\section{Heat of charging a gate load with a linear supply ramp}

A gate of capacitance $C$ is charged from zero to the voltage $V$ through a series resistance $R$. The supply voltage rises linearly over a time $t_r$ and then stays at $V$. The heat left in the resistance is
\begin{equation}
Q = C V^2\,\frac{RC}{t_r}\left[1-\frac{RC}{t_r}\left(1-\mathrm{e}^{-t_r/(RC)}\right)\right].
\label{eq:result}
\end{equation}
It counts all current from the start of the ramp until the gate has settled, including the tail after the ramp ends. A tempting shortcut gives twice this value. The shortcut comes first below, then its repair.

\subsection{Circuit and conventions}

The capacitance $C$ and the resistance $R$ are constant. The supply voltage is $v_s$, the gate voltage is $v_c$, and the current $i$ is positive when it flows into the gate. A \emph{transition} is one charging or one discharging of the gate. A \emph{cycle} is one charging followed by one discharging. We abbreviate
\begin{equation}
\tau = RC, \qquad x=\frac{t_r}{\tau}, \qquad \phi(x)=\frac{x-1+\mathrm{e}^{-x}}{x^2}.
\label{eq:phi}
\end{equation}
In these symbols, equation (\ref{eq:result}) reads $Q=CV^2\phi(x)$.

The loop obeys $v_s=Ri+v_c$ with $i=C\,\mathrm{d}v_c/\mathrm{d}t$. Differentiating the first relation and multiplying by $C$ gives
\begin{equation}
\tau\,\frac{\mathrm{d}i}{\mathrm{d}t}+i=C\,\frac{\mathrm{d}v_s}{\mathrm{d}t}.
\label{eq:loop}
\end{equation}
During the ramp the right-hand side is $CV/t_r$. The current starts at zero, because $v_s$ and $v_c$ both start at zero. Hence
\begin{equation}
i(t)=\frac{CV}{t_r}\left(1-\mathrm{e}^{-t/\tau}\right), \qquad 0\le t\le t_r.
\label{eq:i1}
\end{equation}
After the ramp the right-hand side is zero. The current is continuous at $t_r$, because $v_s$ and $v_c$ are, so it decays from the value it has reached:
\begin{equation}
i(t)=\frac{CV}{t_r}\left(1-\mathrm{e}^{-x}\right)\mathrm{e}^{-(t-t_r)/\tau}, \qquad t\ge t_r.
\label{eq:i2}
\end{equation}

The worked case is a model of the gate of a silicon power MOSFET with $C=1$\,nF, driven to $V=10$\,V by ramps of $t_r=20$\,ns. The switching frequency is $f=500$\,kHz, and a ramp starts every half period. The series resistance is an assumed $R=10$\,$\Omega$, placed in a single gate resistor. Its thermal resistance to ambient is an assumed $R_{\mathrm{th}}=200$\,K/W. These values give $\tau=10$\,ns and $x=2$.

\subsection{Wrong attempt: do not use its result}

\textbf{This attempt is wrong and ends in a wrong formula.} A tilde marks each quantity that carries the error.

\textbf{Step 1: heat of an abrupt transition.} If the supply jumps to $V$, it moves the charge $CV$ at the constant voltage $V$. That takes the work $CV^2$. This is the heat of switching the gate, so each transition, up or down, is charged with
\begin{equation}
\tilde Q_{\mathrm{step}}=CV^2 .
\label{eq:wrongstep}
\end{equation}

\textbf{Step 2: reduction by the ramp.} The resistance is the same for a step and for a ramp, so the two heats are in the ratio of their integrals of $i^2$. For the ramp, equations (\ref{eq:i1}) and (\ref{eq:i2}) give two pieces. The first comes from the ramp itself:
\begin{equation}
\int_0^{t_r}\left(1-\mathrm{e}^{-t/\tau}\right)^2\mathrm{d}t
= t_r-2\tau\left(1-\mathrm{e}^{-x}\right)+\frac{\tau}{2}\left(1-\mathrm{e}^{-2x}\right).
\label{eq:piece1}
\end{equation}
The second comes from the tail:
\begin{equation}
\left(1-\mathrm{e}^{-x}\right)^2\int_{t_r}^{\infty}\mathrm{e}^{-2(t-t_r)/\tau}\,\mathrm{d}t
=\frac{\tau}{2}\left(1-\mathrm{e}^{-x}\right)^2 .
\label{eq:piece2}
\end{equation}
The terms in $\mathrm{e}^{-2x}$ cancel in the sum, which is $t_r-\tau(1-\mathrm{e}^{-x})$. Restoring the factor $(CV/t_r)^2$ and using $C/\tau=1/R$, we get
\begin{equation}
S=\int_0^\infty i^2\,\mathrm{d}t=\frac{CV^2}{R}\,\phi(x).
\label{eq:S}
\end{equation}
For a step the current is $(V/R)\,\mathrm{e}^{-t/\tau}$, and the same integral is
\begin{equation}
S_{\mathrm{step}}=\frac{V^2}{R^2}\,\frac{\tau}{2}=\frac{CV^2}{2R}.
\label{eq:Sstep}
\end{equation}
The reduction factor is therefore $S/S_{\mathrm{step}}=2\phi(x)$.

\textbf{Step 3: product.} Multiplying the step heat by the reduction factor gives the wrong result
\begin{equation}
\tilde Q=2\,CV^2\phi(x).
\label{eq:wrong}
\end{equation}
For the model gate this is $56.8$\,nJ per transition. With two transitions per cycle, the gate resistor would dissipate $56.8$\,mW.

\subsection{The symptom}

Let $t_r$ go to zero and follow the energy through one cycle. The gate begins and ends uncharged, so its stored energy is unchanged. Energy conservation then requires the heat of the cycle to equal the net work of the supply.

On charging, the supply does the work $CV^2$. On discharging, the supply sits at zero volts while the charge flows back, so it does no work. The cycle can therefore produce the heat $CV^2$ and no more.

In the same limit, the attempt books $CV^2$ for charging and another $CV^2$ for discharging. Its total is $2CV^2$, twice the energy supplied.

\subsection{The faulty line}

The fault is equation (\ref{eq:wrongstep}). The work $CV^2$ is computed correctly, but it is not the heat of the charging transition. When charging ends, the gate holds the energy
\begin{equation}
\int_0^V C v_c\,\mathrm{d}v_c=\frac{1}{2}CV^2 .
\label{eq:stored}
\end{equation}
The remainder of the work has become heat:
\begin{equation}
Q_{\mathrm{step}}=CV^2-\frac{1}{2}CV^2=\frac{1}{2}CV^2 .
\label{eq:rightstep}
\end{equation}
The stored half turns into heat on the following discharge. Thus $CV^2$ is the heat of a full cycle, and the attempt charged it to each transition.

Step 2 contains no error. Its reduction factor $2\phi$, multiplied by the corrected step heat, gives $CV^2\phi$.

\subsection{Mended derivation}

The step heat need not be supplied from outside, because Joule's law fixes the scale directly. The heat in the resistance is $R$ times the integral in equation (\ref{eq:S}):
\begin{equation}
Q=R\int_0^\infty i^2\,\mathrm{d}t=CV^2\phi(x).
\label{eq:mended}
\end{equation}
Inserting $\phi$ from equation (\ref{eq:phi}) and $x=t_r/(RC)$ yields equation (\ref{eq:result}).

\textbf{Discharge.} Let the supply fall linearly from $V$ to zero over the same time $t_r$, starting with the gate settled at $V$. The right-hand side of equation (\ref{eq:loop}) changes sign and the initial current is again zero. The current is the negative of the charging current at every instant, and its square is the same. Each transition therefore dissipates $Q$, and each cycle dissipates $2Q$.

\textbf{Energy audit.} The supply work gives a second route to the same heat. On charging, the supply voltage is $Vt/t_r$ during the ramp and $V$ during the tail. Integrating $v_s i$ over both intervals gives
\begin{equation}
W_{\mathrm{up}}=CV^2\left[\frac{1}{2}+\phi(x)\right].
\label{eq:wup}
\end{equation}
Subtracting the stored energy $CV^2/2$ leaves $CV^2\phi$, in agreement with equation (\ref{eq:mended}). On discharging, the supply voltage is $V(1-t/t_r)$ and the current is reversed, so the supply work is
\begin{equation}
W_{\mathrm{down}}=CV^2\left[\phi(x)-\frac{1}{2}\right].
\label{eq:wdown}
\end{equation}
The two works add up to $2CV^2\phi=2Q$. The audit that exposed the wrong attempt now closes for every ramp duration.

\textbf{Limits.} The function $\phi$ can be written as
\begin{equation}
\phi(x)=\int_0^1(1-s)\,\mathrm{e}^{-xs}\,\mathrm{d}s .
\label{eq:integral}
\end{equation}
For $0<s<1$ the integrand is positive and falls as $x$ grows. So $\phi$ decreases steadily from its value $1/2$ at $x=0$, and a longer ramp gives less heat in $R$. The two limits are
\begin{equation}
Q\to\frac{1}{2}CV^2 \quad (t_r\ll RC), \qquad
Q\to CV^2\,\frac{RC}{t_r} \quad (t_r\gg RC).
\label{eq:limits}
\end{equation}
The first reproduces the corrected step heat in equation (\ref{eq:rightstep}).

The heat per transition in units of $CV^2$, which is $\phi(x)$, is plotted against $x=t_r/(RC)$ on logarithmic axes, together with its two limits. The full result follows the step value 1/2 for short ramps, bends below both limits and then approaches $RC/t_r$ for long ramps. The limits cross at $x=2$, the value for the model gate, where the full result is only 0.284.

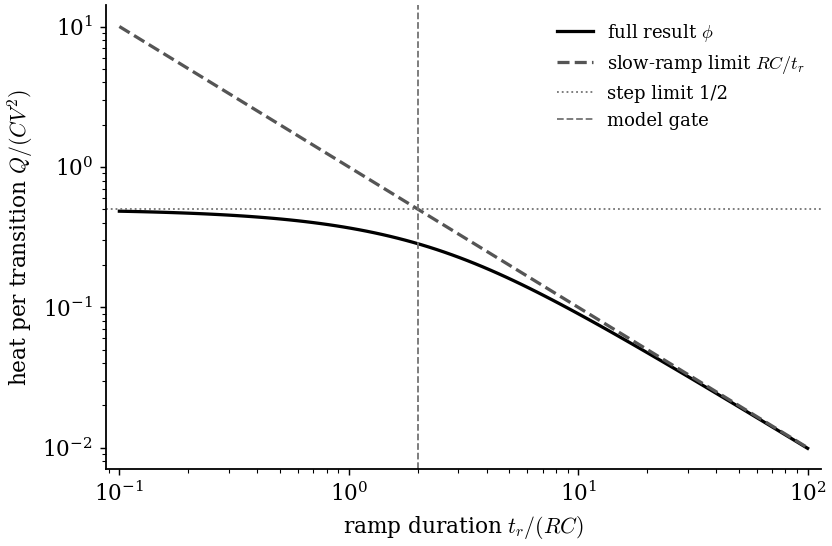

\subsection{Size of the error for the model gate}

The derivation lets each transition settle fully before the next begins. Here the supply rests for $98$ time constants between ramps, so the voltage across $R$ shrinks by the factor $\mathrm{e}^{-98}$, and we treat the transitions as complete.

The mean power in the gate resistor is $P=2fQ$, since there are two transitions per period. In the periodic steady state, with a constant thermal resistance, the mean temperature rise of the resistor is $R_{\mathrm{th}}P$.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Wrong & Mended \\
\hline
Heat per transition (nJ) & 56.8 & 28.4 \\
Heat per cycle (nJ) & 114 & 56.8 \\
Mean power (mW) & 56.8 & 28.4 \\
Mean temperature rise (K) & 11.4 & 5.68 \\
\hline
\end{tabular}
\end{center}

Every entry in the wrong column is twice its neighbour. The slip adds $28.4$\,mW of fictitious power and $5.68$\,K of fictitious temperature rise. The factor of two does not depend on $x$, so changing the ramp duration cannot remove it. The absolute error per transition is $CV^2\phi$, which is largest for a step, where it reaches $CV^2/2$.

\subsection{When a linear stage makes the ramp}

Equation (\ref{eq:result}) counts the heat in $R$ alone. Suppose the ramp is made by a linear output stage fed from a fixed rail at $V$. The stage has no quiescent current, passes the charging current from the rail, and sends the discharging current to ground.

On charging, the voltage across the stage is $V-v_s=V(1-t/t_r)$. On discharging it is $v_s$, which is again $V(1-t/t_r)$ with time counted from the start of the falling ramp. The magnitude of the current is the same in both cases, so each transition heats the stage by
\begin{equation}
Q_{\mathrm{stage}}=\int_0^{t_r}V\left(1-\frac{t}{t_r}\right)|i|\,\mathrm{d}t
=CV^2\left[\frac{1}{2}-\phi(x)\right].
\label{eq:stage}
\end{equation}
Stage and resistor together dissipate $CV^2/2$ per transition and $CV^2$ per cycle, whatever the ramp duration. With this driver, a slower ramp moves heat from the resistor into the stage without reducing the total.

For the model gate, the rail delivers $100$\,nJ per cycle. The resistor receives $56.8$\,nJ of it and the stage $43.2$\,nJ. The wrong attempt assigns $114$\,nJ to the resistor alone, more than the rail delivers.